A phosphorus-like donor in silicon can hold its electron in the 1s(A₁) ground state or, some 12 meV higher, in the 1s(T₂) and 1s(E) states. Suppose a sample at 80 K has a fifth fewer free electrons than a ground-state-only estimate, $n_0$, predicts. Model A blames the higher 1s states. Model B leaves them out, although real donors have them, and blames acceptors, which each take one electron for good. The curves are calculated from charge neutrality, with the same donor density $N_D$ in both models and the acceptor density $N_A$ in B chosen to match A at 80 K.

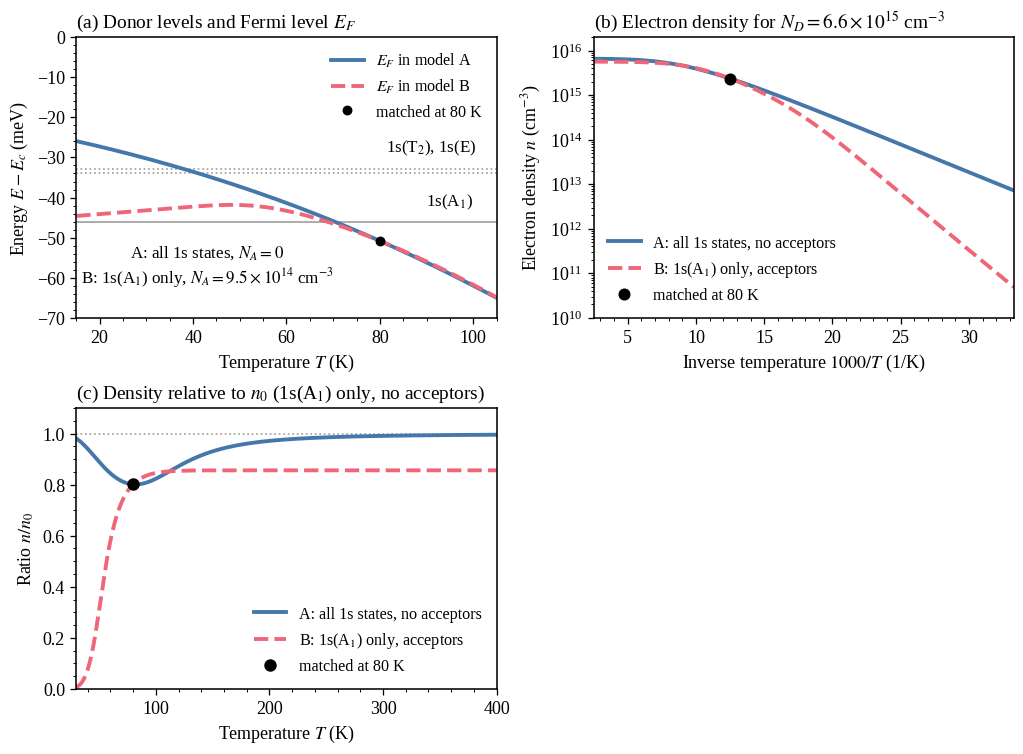

**1. You can afford one more temperature. Which choice would be wasted?**

Follow the two curves in panel (c) upward from the black point. They part slightly, then meet again. A measurement at that second meeting point cannot separate the models, and anywhere between the two meetings they differ by only a few percent. The second temperature has to lie well outside this window.

**2. Should you go warmer or colder?**

Both directions work in principle, but they demand different things of the experiment.

On the warm side, model A returns to the dotted line because nearly all donors are ionised. Model B levels off below it, and the missing share is simply $N_A/N_D$. Read that gap: your independent value of $N_D$, and your conversion from Hall signal to density, must both be better than this. Otherwise a slightly smaller $N_D$ would explain the plateau equally well.

On the cold side, look at $1000/T = 25$ in panel (b), which is 40 K. The curves are about a factor of ten apart, so a calibration error of 10 or 20% no longer matters. Go colder.

**3. Can the cold data decide even without an absolute density scale?**

Yes, through the slope. Between $1000/T = 25$ and 30, the solid curve falls by a factor of about 4 and the dashed one by about 20. With $k$ the Boltzmann constant, the apparent activation energy is

$$E_\text{app} = \frac{k\,\ln(\text{factor})}{\Delta(1/T)}, \qquad \Delta(1/T) = 0.005\ \text{K}^{-1},$$

which gives roughly 24 and 52 meV. Part of this comes from the powers of $T$ that multiply the exponentials: $\tfrac34 kT$ in A and $\tfrac32 kT$ in B, or about 2 and 5 meV near 36 K. That leaves about 22 and 47 meV, close to half and all of the 46 meV binding energy.

The factor of two comes from counting empty donors. Without acceptors, each free electron leaves one empty donor behind, so neutrality fixes $n^2$, and the square root halves the exponent. With acceptors, the number of empty donors stays near $N_A$ however few electrons are free, and the full exponent survives. Panel (a) shows the same thing: on cooling, the dashed Fermi level stays near the 1s(A₁) line, while the solid one climbs far above it.

**4. The slope comes out steep. Have acceptors caused the missing fifth at 80 K?**

Not necessarily. Take $N_A$ at just 1% of $N_D$, or $6.6\times10^{13}$ cm⁻³, and keep all the 1s states. The same kind of calculation then gives a slope energy of 42 meV between 30 and 36 K, already nearly the full binding energy. Yet at 80 K, where $n_0 = 2.9\times10^{15}$ cm⁻³, those acceptors can remove at most about 2% of the free electrons. The slope detects acceptors far too scarce to explain the shortfall.

What gives them away is the density itself. At 30 K this sample would have $n \approx 8\times10^{11}$ cm⁻³; place that at the right edge of panel (b) and it falls between the two curves, more than ten times above the dashed one.

So the plan has three steps:

- Measure from 30 to 40 K. A slope near half the binding energy rules out model B.
- If the slope is steep, fit $N_A$ to the absolute cold density, where the higher 1s states are almost empty and hardly affect the result. Take $N_D - N_A$ from the warm plateau.
- With both densities fixed, predict $n$ at 80 K from the ground state alone. If the measured value is still clearly lower, the remainder is what the higher 1s states can account for.

The calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
